# Local equilibrium and the narrow boron base

Dear colleague,

A simulator that lets mobile boron equilibrate with lattice boron at every point of your silicon-germanium base makes each Fourier component of the profile decay too fast. For wavenumber $k$, the excess is the fraction $L^2k^2$ of the decay rate that the full two-species model gives. The length $L=\sqrt{D_m/r}$ is set by the diffusivity $D_m$ of mobile boron and the rate $r$ at which it is trapped on lattice sites. This holds to leading order in $g/r$, where $g$ is the rate at which a lattice atom is released. I derive it below with bounds, so that you can see what the condition $r\gg g$ does.

## Premises

1. Boron is either on a lattice site, with concentration $S(z,t)$, or mobile, with concentration $M(z,t)$. Lattice boron does not move. The depth is $z$.
2. A lattice atom is released by a self-interstitial. The interstitial concentration is uniform and constant, so $g$ is a constant.
3. A mobile atom is trapped on a lattice site at the constant rate $r$.
4. The base has uniform composition and temperature. Drift in electric fields, clustering and boundaries are left out.
5. Release is slow compared with trapping: $\varepsilon=g/r\ll1$.

The balance of the two species is then

$$\partial_t S=-gS+rM,\qquad \partial_t M=D_m\,\partial_z^2M+gS-rM. \tag{1}$$

Adding the two equations cancels the reactions. The total concentration $C=S+M$ obeys

$$\partial_t C=D_m\,\partial_z^2M. \tag{2}$$

## What local equilibrium predicts

The local-equilibrium pair model sets $gS=rM$ at every depth and time. With $S=C-M$ this gives $M=gC/(g+r)$, and (2) becomes a diffusion equation:

$$\partial_tC=D_{\rm eff}\,\partial_z^2C,\qquad D_{\rm eff}=\frac{gD_m}{g+r}.$$

A component $C\propto\cos kz$ satisfies $\partial_z^2C=-k^2C$. It therefore decays as $e^{-\lambda_{\rm LE}t}$. I use the abbreviations

$$q=D_mk^2,\qquad s=\frac qr=L^2k^2,$$

and obtain

$$\lambda_{\rm LE}=\frac{gq}{g+r}=\frac{g\,s}{1+\varepsilon}. \tag{3}$$

To leading order in $\varepsilon$ this is $gL^2k^2$.

## What the two-species model gives

Now keep both species and put $S=a(t)\cos kz$, $M=b(t)\cos kz$ into (1). The cosine cancels, leaving

$$\dot a=-ga+rb,\qquad \dot b=ga-(r+q)b. \tag{4}$$

A sine component obeys the same equations, and (1) is linear, so a profile composed of such components can be treated one wavenumber at a time.

Try $a,b\propto e^{-\lambda t}$. Then (4) requires

$$(g-\lambda)a=rb,\qquad (r+q-\lambda)b=ga.$$

Multiplying the two relations and dividing by $ab$ gives $(g-\lambda)(r+q-\lambda)=gr$, or

$$P(\lambda)=\lambda^2-(g+r+q)\lambda+gq=0. \tag{5}$$

The division is permitted: for positive $g$ and $r$, if one amplitude vanished, the two relations would make the other vanish too.

For $k\neq0$ we have $P(0)=gq>0$ and $P(g)=-gr<0$, while $P$ is positive at large $\lambda$. Hence both roots are real and positive, and $g$ lies between them:

$$0<\lambda_-<g<\lambda_+. \tag{6}$$

The slow root describes the decay of the profile, as I show below from the initial condition. The quadratic formula gives it as

$$\lambda_-=\tfrac12\left[g+r+q-\sqrt{(g+r+q)^2-4gq}\,\right].$$

A pair of bounds is more telling than this formula. The coefficients of (5) give the sum and the product of the roots:

$$\lambda_++\lambda_-=g+r+q,\qquad \lambda_+\lambda_-=gq. \tag{7}$$

By (6), $\lambda_-$ lies between 0 and $g$. The sum then places $\lambda_+$ between $r+q$ and $g+r+q$. Inserting this into $\lambda_-=gq/\lambda_+$ yields

$$\frac{gq}{g+r+q}<\lambda_-<\frac{gq}{r+q}. \tag{8}$$

Divide numerators and denominators by $r$:

$$\frac{g\,s}{1+s+\varepsilon}<\lambda_-<\frac{g\,s}{1+s}.$$

The two bounds differ by the factor $1+\varepsilon/(1+s)$. For $\varepsilon\ll1$ they close on each other at every wavenumber, so

$$\boxed{\;\lambda_-\simeq g\,\frac{L^2k^2}{1+L^2k^2}\;} \tag{9}$$

This expression exceeds the slow root by a relative amount smaller than $\varepsilon/(1+s)$.

## The slow root carries the profile

Suppose that the boron starts on lattice sites, so that $a(0)=1$ and $b(0)=0$ in units of the initial amplitude. The amplitude of the total concentration is $c=a+b$, and (4) gives $\dot c=-qb$. Thus $c(0)=1$ and $\dot c(0)=0$.

Write $c=A_-e^{-\lambda_-t}+A_+e^{-\lambda_+t}$. The initial values require

$$A_-+A_+=1,\qquad \lambda_-A_-+\lambda_+A_+=0,$$

and the solution is

$$c(t)=\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}. \tag{10}$$

The initial size of the fast term, relative to the slow one, is $\lambda_-/\lambda_+$. With $\lambda_-<gq/(r+q)$ and $\lambda_+>r+q$,

$$\frac{\lambda_-}{\lambda_+}<\frac{gq}{(r+q)^2}=\frac{\varepsilon s}{(1+s)^2}\le\frac{\varepsilon}{4}.$$

The last step uses $(1+s)^2-4s=(1-s)^2\ge0$. The fast term thus starts small for $\varepsilon\ll1$, and it decays faster than the slow term. The decay rate of the profile component is $\lambda_-$.

## The error of local equilibrium

Define the error relative to the two-species rate:

$$E=\frac{\lambda_{\rm LE}-\lambda_-}{\lambda_-}.$$

From (3) and the product in (7), $\lambda_{\rm LE}/\lambda_-=\lambda_+/(g+r)$. The sum in (7) then gives

$$E=\frac{\lambda_+-g-r}{g+r}=\frac{q-\lambda_-}{g+r}. \tag{11}$$

No approximation has entered (11). Insert $0<\lambda_-<gq/(r+q)$ and divide by $r$ where needed:

$$\frac{s}{1+\varepsilon}\left(1-\frac{\varepsilon}{1+s}\right)<E<\frac{s}{1+\varepsilon}. \tag{12}$$

The right side is smaller than $s$. On the left, the bracket is larger than $1-\varepsilon$, and $(1-\varepsilon)/(1+\varepsilon)=1-2\varepsilon/(1+\varepsilon)>1-2\varepsilon$. Therefore

$$(1-2\varepsilon)\,L^2k^2<E<L^2k^2, \tag{13}$$

and for $r\gg g$

$$\boxed{\;E\simeq L^2k^2\;}$$

The reference rate matters here. If the same difference is divided by the local-equilibrium rate instead, the fraction is $E/(1+E)\simeq L^2k^2/(1+L^2k^2)$.

The upper bound in (13) also gives a criterion for your simulations. To keep the relative rate error below a tolerance $\delta$, it suffices that $L^2k^2\le\delta$. In terms of the wavelength $\Lambda=2\pi/k$, this reads $\Lambda\ge2\pi L/\sqrt\delta$.

The local-equilibrium rate $\lambda_{\rm LE}$ keeps rising as $k^2$, whereas the two-species rate $\lambda_-$ levels off towards the release rate $g$. Both are plotted in units of $g$ against $Lk$, with $\varepsilon$ held at an assumed value of 5.00 × 10⁻⁴. The curves merge at small $Lk$ and separate visibly as $Lk$ approaches 1.

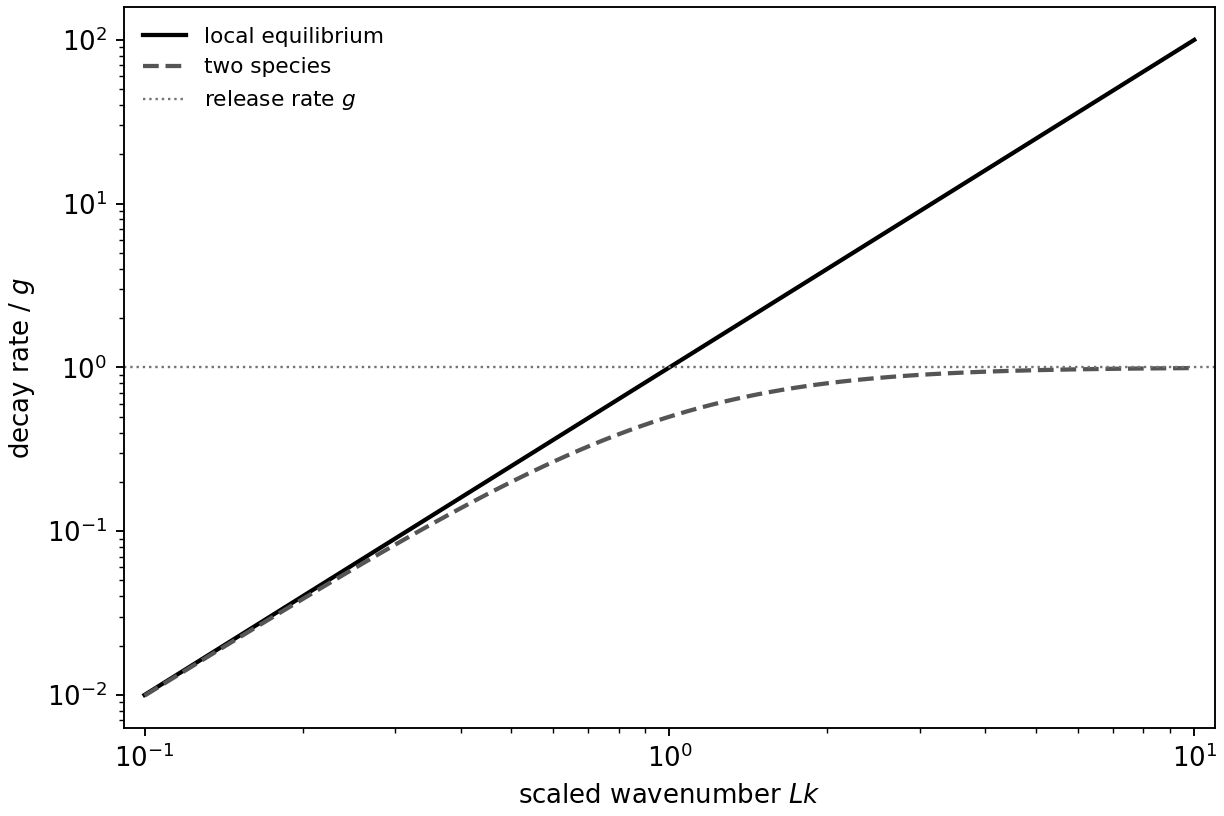

## Where the excess comes from

The relation $(g-\lambda_-)a=rb$ gives the ratio of mobile to lattice boron in the slow component. With (9),

$$\frac ba=\frac{g-\lambda_-}{r}\simeq\frac gr\,\frac1{1+L^2k^2}.$$

Local equilibrium would make this ratio $g/r$. Diffusion removes contrast from the mobile population at the rate $q$, in competition with trapping at the rate $r$. The mobile component is therefore weaker than its equilibrium value by the factor $1+L^2k^2$, and by (2) the total profile decays more slowly by the same factor.

You can reach the same rate by following one atom. Once released, it stays mobile for a time $\tau$ with probability density $re^{-r\tau}$. Diffusion during that time multiplies a cosine component by $e^{-q\tau}$. The average factor per episode is

$$\int_0^\infty re^{-r\tau}e^{-q\tau}\,d\tau=\frac{r}{r+q}=\frac1{1+L^2k^2}. \tag{14}$$

Each release thus removes the fraction $L^2k^2/(1+L^2k^2)$ of the amplitude carried by the released atoms. Releases occur at the rate $g$. When the duration of an episode is neglected against the waiting time $1/g$, this is the rate (9).

The distribution of landing distances $y$ that belongs to (14) is

$$w(y)=\frac1{2L}e^{-|y|/L},\qquad \int_{-\infty}^{\infty}w(y)\cos ky\,dy=\frac1{1+L^2k^2}.$$

So $L$ is the decay length of the displacement between release and trapping. Local equilibrium keeps the first term, $L^2k^2$, of the expansion of $1-1/(1+L^2k^2)$ in powers of $k^2$. It treats these finite displacements as if they were short compared with every feature of the profile.

## Why the profile variance does not show it

You may wish to test the pair model by the variance of a depth profile. Within the present premises, that quantity barely distinguishes the two descriptions when $\varepsilon\ll1$.

Let the profile contain $N$ atoms per area and fall off fast enough that boundary terms vanish. Integrating (2) by parts shows that the mean depth is constant. With depth measured from this mean, the variance $V$ obeys

$$\dot V=\frac{2D_m}{N}\int M\,dz.$$

Integrating the second equation of (1) over depth removes the diffusion term. With $\int S\,dz=N-\int M\,dz$ and no mobile boron at the start,

$$\int M\,dz=\frac{gN}{g+r}\left[1-e^{-(g+r)t}\right].$$

Hence

$$V(t)=V(0)+2D_{\rm eff}\left[t-\frac{1-e^{-(g+r)t}}{g+r}\right].$$

Local equilibrium gives $V(0)+2D_{\rm eff}t$. The difference is smaller than $2D_{\rm eff}/(g+r)=2\varepsilon L^2/(1+\varepsilon)^2$, hence smaller than $2\varepsilon L^2$ at all times. This agrees with (13): the variance is determined by the curvature of the Fourier transform at $k=0$, where $E$ vanishes. The error sits in the shape of the profile, at finite $k$.

## A finer grid does not remove it

Let a solver use nodes at spacing $h$ and the three-point second difference, with time kept continuous. Acting on a cosine, this difference gives

$$\frac{\cos k(z+h)-2\cos kz+\cos k(z-h)}{h^2}=-\kappa^2\cos kz,\qquad \kappa=\frac2h\sin\frac{kh}2,$$

for $0<kh\le\pi$. The steps from (3) to (13) used $k^2$ solely as the factor produced by the second derivative. They hold on the grid with $k$ replaced by $\kappa$, and the error of local equilibrium there is $L^2\kappa^2$ to leading order in $\varepsilon$.

As $h\to0$, $\kappa\to k$. Since $\sin u/u$ decreases with $u$ for $0<u\le\pi/2$, $\kappa$ rises towards $k$ as the grid is refined. The error then rises towards $L^2k^2$. It belongs to the closure $gS=rM$ and survives a converged grid.

A closure with the rate (9) follows from dropping $\partial_tM$ in (1) while keeping the diffusion term:

$$rM-D_m\,\partial_z^2M=gS.$$

For one component this gives $b=ga/(r+q)$. The first equation of (4) then becomes

$$\dot a=-ga+\frac{rg}{r+q}a=-\frac{gq}{r+q}a.$$

This is the rate (9), whose relative excess over $\lambda_-$ is below $\varepsilon/(1+s)$. Applying $1-L^2\partial_z^2$ to the lattice equation eliminates $M$:

$$(1-L^2\partial_z^2)\,\partial_tS=gL^2\,\partial_z^2S.$$

The fast rate $\lambda_+$ has left the problem, while the dependence on $L^2k^2$ has been kept.

## One base profile in numbers

Take a model silicon-germanium base with a Gaussian boron profile of standard deviation $\sigma=$ 5 nm, annealed for 10 s. The assumed kinetic parameters are $D_m=$ 10⁻¹¹ cm²/s, $r=$ 100 s⁻¹ and $g=$ 0.05 s⁻¹. They give $L=$ 3.16 nm and $\varepsilon=$ 5.00 × 10⁻⁴.

The Fourier transform of the profile is proportional to $e^{-k^2\sigma^2/2}$. I choose the component $k=1/\sigma$, whose weight is $e^{-1/2}$ of the weight at $k=0$. For it, $L^2k^2=L^2/\sigma^2=$ 0.4000.

| Description | Decay rate (s⁻¹) | Fraction of the amplitude left after the anneal |
|---|---:|---:|
| Two species, from (5) and (10) | 0.01428 | 0.8670 |
| Formula (9) | 0.01429 | 0.8669 |
| Local equilibrium, from (3) | 0.01999 | 0.8188 |

The local-equilibrium rate exceeds the two-species rate by 39.97 %, against 40.00 % from $L^2k^2$. In this model base, the pair model therefore removes more of the profile's contrast during the anneal than release, diffusion and trapping do.